# Why does a triangular drop pattern minimise the distance to the farthest dry point in UV imprint?

In ultraviolet imprint, liquid resist is laid on the substrate as separate drops, and a template presses them out until they merge into a film. I have drops of 6 pL and want a mean liquid thickness of 100 nm. That fixes the number of drops per unit area, but it does not say how to arrange them.

I want the pattern in which the worst-placed point of the surface lies as near as possible to a drop centre. How does one prove that this is the triangular (hexagonal) lattice? A comparison with the square lattice would not settle it for me, since the rows could be sheared or stretched, and the repeating unit could contain several drops at irregular positions. I would also like to know how much of the surface is still dry when neighbouring drops first touch, and what all this amounts to for my drops.

---

## Answer

With $n$ drops per unit area, every periodic pattern leaves some point at a distance of at least

$$R_\triangle=\sqrt{\frac{2}{3\sqrt3\,n}}$$

from the nearest drop centre, and the triangular lattice is the one pattern that leaves no point farther away than that. This distance is 0.620$/\sqrt n$, against 0.707$/\sqrt n$ for the square lattice. When equal circular drops first touch, the uncovered fraction of the surface is 9.3 % on the triangular lattice and 21.5 % on the square one.

### 1. Premises and definitions

1. **Gap and liquid.** Substrate and template are flat, parallel and laterally unbounded, with a gap $h$ between them. Every drop has the same volume $V$. The liquid is incompressible, does not evaporate, and fills the whole height of the gap over the wetted area, so that its menisci count as vertical walls.
2. **Pattern.** The drop centres $\mathbf x_j$ form a periodic set: a cell of area $A$ holds $N$ distinct centres at arbitrary positions and is repeated by two independent translations. The number $N$ is any positive integer, and the drop density is $n=N/A$.
3. **Spreading before contact.** Until the first two drops touch, each drop wets a circular disc about its fixed centre.
4. **Spreading after contact.** After that moment the wetted region is taken to be the union of discs of a common radius about the same centres, and the gas leaves the dry regions without resisting. This is a kinematic assumption of the model.

The distance from a point $\mathbf x$ of the surface to the nearest drop centre is

$$D(\mathbf x)=\min_j|\mathbf x-\mathbf x_j| .$$

This function is continuous and periodic, so it attains a maximum,

$$R=\max_{\mathbf x}D(\mathbf x).\tag{1}$$

I call $R$ the **farthest void distance**. When the discs have radius $r$, a point is wet if $D(\mathbf x)\le r$ and dry otherwise. The last dry point therefore disappears at $r=R$.

The second length of a pattern is the smallest distance $d$ between two centres. Equal discs are disjoint for $r<d/2$, and **first contact** occurs at $r=d/2$.

I write $\phi$ for the wetted fraction of the surface and $u=1-\phi$ for the uncovered fraction. A subscript $c$ marks first contact, and the subscripts $\triangle$ and $\square$ mark the triangular and the square lattice.

### 2. What the volume balance fixes

The liquid volume per unit area is $nV$. It has the dimension of a length and is the mean liquid thickness,

$$h_0=nV.\tag{2}$$

By premise 1 the same volume per unit area equals $\phi h$ at every stage of the pressing. Hence

$$\phi=\frac{h_0}{h},\qquad u=1-\frac{h_0}{h}.\tag{3}$$

Before contact each drop is a cylinder with $\pi r^2h=V$, so all drops have the same radius and

$$\phi=n\pi r^2\qquad(r\le d/2).\tag{4}$$

The positions of the centres do not appear in (3). At a given gap, all patterns with the same $h_0$ have the same dry fraction. What the pattern decides is the gap at which the drops touch, the way the dry area is divided up, and the radius $R$ that the fronts have to reach. Since $V$ and $h_0$ fix $n$ through (2), the problem is to minimise $R$ at fixed $n$.

### 3. The triangular and the square lattice

The **Voronoi cell** of a centre is the set of points that are at least as close to it as to any other centre. Within this cell, $D$ is the distance to the cell's own centre. On a lattice with one drop per repeating unit, the Voronoi cells are translates of each other and tile the plane, so each has the area $1/n$.

Let $a$ be the nearest-neighbour spacing and $z$ the number of nearest neighbours, with $z=6$ for the triangular lattice and $z=4$ for the square one. The perpendicular bisectors between a centre and its $z$ neighbours bound a regular polygon with $z$ sides, each at the distance $s=a/2$ from the centre. Each side has the length $2s\tan(\pi/z)$, so the polygon consists of $z$ triangles of area $s^2\tan(\pi/z)$.

Its total area is thus $\sqrt3\,a^2/2$ for $z=6$ and $a^2$ for $z=4$. These are the areas of the rhombus and the square spanned by two lattice vectors, and so they equal $1/n$. The Voronoi cell lies inside the polygon and has the same area, so it is the polygon. For both lattices,

$$z\,s^2\tan\frac{\pi}{z}=\frac1n ,\tag{5}$$

which gives the spacings

$$a_\triangle=\sqrt{\frac{2}{\sqrt3\,n}},\qquad a_\square=\frac{1}{\sqrt n}.$$

The points of a regular polygon farthest from its centre are the corners, at the distance

$$R=\frac{s}{\cos(\pi/z)} .\tag{6}$$

Squaring (6), eliminating $s^2$ with (5) and using $2\sin x\cos x=\sin2x$ gives

$$nR^2=\frac{1}{z\sin(\pi/z)\cos(\pi/z)}=\frac{2}{z\sin(2\pi/z)} .$$

For $z=6$ and $z=4$ this reads

$$R_\triangle=\frac{a_\triangle}{\sqrt3}=\sqrt{\frac{2}{3\sqrt3\,n}},\qquad R_\square=\frac{a_\square}{\sqrt2}=\frac{1}{\sqrt{2n}} .\tag{7}$$

At equal density the triangular lattice has the larger spacing, by a factor of 1.075, and yet its farthest void distance is shorter by 12.3 %.

### 4. No periodic pattern does better

**Step 1: cut the plane into triangles with empty circumcircles.** Call a circle *empty* if no drop centre lies in its interior. Take every empty circle that passes through three or more centres, and form the convex polygon with those centres as corners. Delaunay's theorem states that, for a periodic set of points in the plane, these polygons tile the plane edge to edge and that every point of the set is one of their corners.

A polygon with more than three corners can be cut into triangles by diagonals, and we cut all its periodic copies in the same way. Each of the resulting triangles has the polygon's empty circle as its circumcircle. We now have a periodic tiling by triangles whose vertices are the drop centres and whose circumcircles are empty. Let triangle $k$ have the area $S_k$ and the circumradius $\rho_k$.

**Step 2: the farthest void distance is the largest circumradius.** The circumcentre of triangle $k$ is at the distance $\rho_k$ from three drop centres, and no centre is nearer because the circle is empty. At that point $D=\rho_k$, and definition (1) gives $R\ge\rho_k$ for every $k$.

For the opposite inequality, take any point $\mathbf x$. It lies in some triangle $k$. Put the origin at the circumcentre of this triangle, so that its vertices $\mathbf v_1,\mathbf v_2,\mathbf v_3$ satisfy $|\mathbf v_i|=\rho_k$. A point of the triangle can be written as $\mathbf x=\sum_i\lambda_i\mathbf v_i$ with weights $\lambda_i\ge0$ and $\sum_i\lambda_i=1$. Then

$$\sum_i\lambda_i|\mathbf x-\mathbf v_i|^2=|\mathbf x|^2-2\,\mathbf x\cdot\sum_i\lambda_i\mathbf v_i+\rho_k^2=\rho_k^2-|\mathbf x|^2\le\rho_k^2 .$$

The left side is a weighted mean of three squared distances, so at least one of them is no larger than $\rho_k^2$. Hence $D(\mathbf x)\le\rho_k$. The two inequalities together give

$$R=\max_k\rho_k .\tag{8}$$

**Step 3: there are two triangles per drop.** Let the tiling have $T$ triangles per period, with triangles that differ by a period counted once. Add up their interior angles in two ways. Each triangle contributes $\pi$, so the sum is $\pi T$. The same angles fill the full turn around each of the $N$ centres, so the sum is also $2\pi N$. Therefore $T=2N$.

These $T$ triangles have the total area $A$, so their mean area is

$$\bar S=\frac{A}{2N}=\frac{1}{2n}.\tag{9}$$

Moving the drops at fixed density changes the shapes of the triangles and leaves their mean area as it is.

**Step 4: a triangle in a given circle has a bounded area.** Let a triangle have the angles $\alpha,\beta,\gamma$ and the circumradius $\rho$. By the law of sines, the two sides that enclose $\gamma$ are $2\rho\sin\alpha$ and $2\rho\sin\beta$. Its area is half their product times $\sin\gamma$:

$$S=2\rho^2\sin\alpha\,\sin\beta\,\sin\gamma .$$

On the interval $0<x<\pi$ the function $\ln\sin x$ has the second derivative $-1/\sin^2x<0$, so it is strictly concave. Jensen's inequality, with $\alpha+\beta+\gamma=\pi$, then gives

$$\frac{\ln\sin\alpha+\ln\sin\beta+\ln\sin\gamma}{3}\le\ln\sin\frac{\alpha+\beta+\gamma}{3}=\ln\frac{\sqrt3}{2},$$

with equality if and only if the three angles are equal. Multiplying by 3 and exponentiating shows that the product of the sines is at most $3\sqrt3/8$. Thus

$$S\le\frac{3\sqrt3}{4}\,\rho^2 ,\tag{10}$$

with equality for the equilateral triangle and for no other.

**Step 5: combine the three facts.** By (10) and (8), every triangle of the tiling satisfies

$$S_k\le\frac{3\sqrt3}{4}\,\rho_k^2\le\frac{3\sqrt3}{4}\,R^2 .\tag{11}$$

A bound on every area is also a bound on the mean area, which is $1/(2n)$ by (9). So $1/(2n)\le3\sqrt3\,R^2/4$, or

$$\boxed{\,R\ \ge\ \sqrt{\frac{2}{3\sqrt3\,n}}\,}\tag{12}$$

The right side is $R_\triangle$ of (7), so the triangular lattice attains the bound. Neither $N$ nor the shape of the repeating cell appears in (12). It therefore covers sheared rows, stretched rows and repeating units with any number of irregularly placed drops.

**Step 6: the case of equality.** Suppose that a pattern attains (12). The mean of finitely many areas equals their common upper bound, so each of them equals that bound, and both inequalities in (11) are equalities for every $k$. The first makes every triangle equilateral, and the second gives every triangle the circumradius $R$ and hence the side $\sqrt3\,R$.

In an edge-to-edge tiling by such triangles, the neighbour across an edge is the mirror image of the triangle in that edge. One triangle therefore determines all the others by repeated reflection, and the vertices form a triangular lattice. Up to translation and rotation, this lattice is the unique periodic pattern with the smallest $R$ at given $n$.

### 5. From the square to the triangular lattice by stretching

The two lattices belong to one family of staggered rows. Place the drops a distance $b$ apart within each row, put the rows a distance $w$ apart, and shift alternate rows by $b/2$. The density is $n=1/(bw)$. Define the aspect ratio $t=w/b$ and take $t\ge1/2$.

At $t=1/2$ the vectors $(b/2,w)$ and $(-b/2,w)$ are perpendicular and of equal length, so the pattern is a square lattice with the rows running along its diagonals. At $t=\sqrt3/2$ the same two vectors have the length $b$, so the pattern is the triangular lattice.

The strip between two adjacent rows is tiled by congruent isosceles triangles of base $b$ and height $w$. Take the one with the vertices $(\pm b/2,0)$ and $(0,w)$. By symmetry its circumcentre is at $(0,w-\rho)$, and the distance from there to a base vertex must also be $\rho$:

$$\frac{b^2}{4}+(w-\rho)^2=\rho^2\quad\Longrightarrow\quad\rho=\frac{w^2+b^2/4}{2w}.$$

The circumcircle reaches up to the height $w$ and down to the height $w-2\rho=-b^2/(4w)$, which is at or above $-w$ for $t\ge1/2$. No row other than the base row can therefore enter its interior. The base row crosses it between two adjacent centres, so the circle is empty. All the other triangles are images of this one under translations and half-turns that map the pattern onto itself, so their circumcircles are empty too.

Equation (8) now gives $R=\rho$. With $w=tb$ and $b^2=1/(nt)$,

$$nR^2=f(t)=\frac{(4t^2+1)^2}{(4t)^3},\qquad f'(t)=\frac{(4t^2+1)(4t^2-3)}{(8t^2)^2}.\tag{13}$$

The values $f(1/2)=1/2$ and $f(\sqrt3/2)=2/(3\sqrt3)$ reproduce (7). The derivative is negative for $1/2\le t<\sqrt3/2$ and positive for $t>\sqrt3/2$, so the minimum of the family is the triangular lattice, in agreement with (12).

At the square lattice $f'(1/2)=-1$. The square lattice is thus not even a local minimum: stretching it along one diagonal and compressing it along the other, at fixed density, lowers $R$ in first order.

The farthest void distance $R$ from (13) is plotted against the aspect ratio $t$, with the density fixed by drops of 6 pL and a mean thickness of 100 nm. The curve starts on the left at the square lattice, $t=1/2$, with $R$ = 173 µm, and falls until it touches the bound (12), 152 µm, at the triangular lattice, $t=\sqrt3/2$. Stretching the pattern further raises $R$ again.

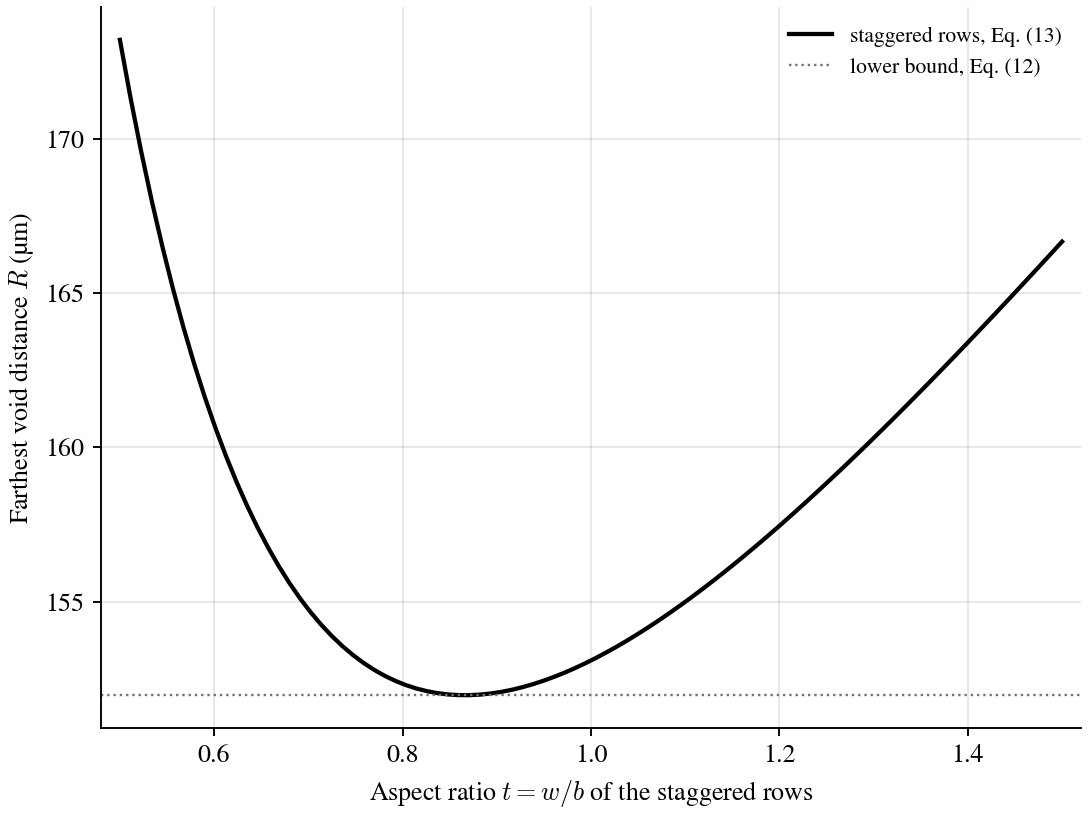

### 6. The uncovered fraction at first contact

On both lattices $d=a$, so the drops touch when $r=s$. Each disc is then the inscribed circle of its Voronoi cell. Equations (4) and (5) give

$$\phi_c=n\pi s^2=\frac{\pi}{z\tan(\pi/z)},$$

in which the density has cancelled. For $z=6$ and $z=4$,

$$\boxed{\,u_{c,\triangle}=1-\frac{\pi}{2\sqrt3},\qquad u_{c,\square}=1-\frac{\pi}{4}\,}\tag{14}$$

These are the 9.3 % and 21.5 % stated at the start. By (3), the gap at first contact is $h_c=h_0/\phi_c$, that is

$$h_{c,\triangle}=\frac{2\sqrt3}{\pi}\,h_0,\qquad h_{c,\square}=\frac{4}{\pi}\,h_0 .\tag{15}$$

**The dry area breaks up into pockets.** Each disc touches its neighbours at the midpoints of the sides of its cell, so the dry part of a cell consists of $z$ separate corner pieces. The pieces that meet at a common corner form one pocket, enclosed by liquid on all sides. Three hexagons or four squares meet at a corner. The number of pockets per drop is therefore $q=6/3=2$ on the triangular lattice and $q=4/4=1$ on the square one.

There are $qn$ pockets per unit area, and they share the dry fraction $u_c$ equally. With $h_c=nV/(1-u_c)$, the area and the volume of one pocket are

$$S_p=\frac{u_c}{qn},\qquad V_p=S_ph_c=\frac{V}{q}\,\frac{u_c}{1-u_c}.\tag{16}$$

At equal $n$ and $V$, a pocket of the square lattice has 4.61 times the area and 5.32 times the volume of a pocket of the triangular lattice.

**No periodic pattern has a smaller dry fraction at first contact.** Take any pattern of premise 2, with the smallest spacing $d$. If some point is at a distance $d$ or more from every centre, add an auxiliary centre there, together with all its periodic copies. The copies are at least $d$ apart from one another, because every nonzero period joins two of the original centres. The smallest spacing thus remains $d$.

Repeat this as long as such a point exists. The discs of radius $d/2$ about the centres do not overlap, so their total area per cell cannot exceed the cell area $A$, and the process stops. The enlarged pattern has a density $n'\ge n$ and a farthest void distance smaller than $d$.

Triangulate the enlarged pattern as in step 1. Every side is at least $d$ long, and by (8) every circumradius is smaller than $d$. By the law of sines, the sine of each angle is the opposite side divided by $2\rho_k$, which exceeds $1/2$. Every angle is therefore larger than $\pi/6$.

The largest angle $\gamma$ of a triangle is then smaller than $2\pi/3$, and as the largest of three it is at least $\pi/3$. In this range $\sin\gamma\ge\sqrt3/2$, so

$$S_k\ge\frac{1}{2}\,d^2\sin\gamma\ge\frac{\sqrt3}{4}\,d^2 .$$

Applying (9) to the enlarged pattern gives $1/(2n')\ge\sqrt3\,d^2/4$, and hence $n\le n'\le2/(\sqrt3\,d^2)$. For the original pattern, (4) then yields

$$u_c=1-\frac{n\pi d^2}{4}\ \ge\ 1-\frac{\pi}{2\sqrt3}.\tag{17}$$

Equality requires that no centre was added and that every triangle has two sides of length $d$ enclosing the angle $\pi/3$. All triangles are then equilateral with the side $d$, and the reflection argument of step 6 gives the triangular lattice again. The same pattern thus has the largest radius at first contact and the smallest radius at complete coverage.

### 7. From first contact to complete coverage

Under premise 4, the wet part of a Voronoi cell is its intersection with the disc about its own centre, because $D$ is the distance to that centre throughout the cell. For $s\le r\le R$ the disc projects beyond each of the $z$ sides. The chord along a side subtends the angle $2\theta$ at the centre, with

$$\theta=\arccos\frac{s}{r}.$$

By (6), $\theta\le\pi/z$ in this range, so the $z$ projecting segments do not overlap. Each segment is a sector of area $r^2\theta$ less a triangle of area $s\sqrt{r^2-s^2}$. Subtracting the segments from the disc and dividing by the cell area $1/n$ gives

$$\phi(r)=n\left[\pi r^2-z\left(r^2\theta-s\sqrt{r^2-s^2}\right)\right].\tag{18}$$

At $r=s$ the angle $\theta$ vanishes, and (18) returns $\phi_c$. At $r=R$ we have $\theta=\pi/z$ and $\sqrt{R^2-s^2}=s\tan(\pi/z)$. The terms in $R^2$ then cancel, leaving $\phi=nzs^2\tan(\pi/z)$, which is 1 by (5).

In the derivative of (18), the term from $d\theta/dr=s/(r\sqrt{r^2-s^2})$ cancels the term from the square root, so that

$$\frac{d\phi}{dr}=2nr\,(\pi-z\theta).$$

This is positive for $r<R$. By (3), each gap between $h_c$ and $h_0$ therefore corresponds to one radius between $s$ and $R$, and the pockets vanish when the gap reaches $h_0$. The distance that the fronts travel between first contact and complete coverage is

$$R-s=s\left(\frac{1}{\cos(\pi/z)}-1\right).\tag{19}$$

It equals 0.0831$/\sqrt n$ on the triangular lattice and 0.207$/\sqrt n$ on the square one, which is 2.49 times as far.

### 8. Consequence for the drop volume, and range of validity

Substituting $n=h_0/V$ into (12) gives

$$R\ge\sqrt{\frac{2V}{3\sqrt3\,h_0}} .\tag{20}$$

At fixed mean thickness, the smallest possible farthest void distance grows as the square root of the drop volume. To keep every point within a prescribed distance $R_*$ of a drop centre, (7) allows drop volumes up to

$$V_\triangle=\frac{3\sqrt3}{2}\,h_0R_*^2,\qquad V_\square=2\,h_0R_*^2 .\tag{21}$$

For the same $R_*$ and $h_0$, the square lattice thus needs more drops by the factor $V_\triangle/V_\square$, that is 29.9 % more.

The distances (7) and the bound (12) are statements about the positions of the centres and rest on premise 2. The uncovered fractions (14), the gaps (15), the pocket sizes (16) and the bound (17) rest on premises 1 to 3. The coverage (18), and the reading of $R$ as the radius at which the last pocket closes, rest on all four premises.

### 9. Numbers for your drops

With $V$ = 6 pL and $h_0$ = 100 nm, equation (2) gives a density of 16.7 drops per mm². The length that scales every distance in the pattern is $1/\sqrt n$ = 245 µm. Under premises 1 to 4, the two lattices have the following values.

| Quantity | Equation | Triangular | Square |
|---|---|---|---|
| Drop spacing $a$ (µm) | (5) | 263 | 245 |
| Radius at first contact $s$ (µm) | (5) | 132 | 122 |
| **Farthest void distance $R$ (µm)** | (7) | **152** | **173** |
| **Uncovered at first contact (%)** | (14) | **9.3** | **21.5** |
| Gap at first contact $h_c$ (nm) | (15) | 110 | 127 |
| Area of one pocket $S_p$ (µm²) | (16) | 2790 | 1.29 × 10⁴ |
| Volume of one pocket $V_p$ (pL) | (16) | 0.308 | 1.64 |
| Front travel after contact $R-s$ (µm) | (19) | 20.4 | 50.7 |

When the fronts reach the radius 152 µm, the triangular pattern is completely covered. At that same radius, (18) leaves 3.2 % of the square pattern dry, and by (3) its gap is still 103 nm. To give the square lattice the same farthest void distance at the same mean thickness, (21) requires the drops to shrink to 4.62 pL.

With drops of 6 pL at a mean thickness of 100 nm, no periodic pattern has a farthest void distance below 152 µm, and the triangular lattice with a spacing of 263 µm attains this value.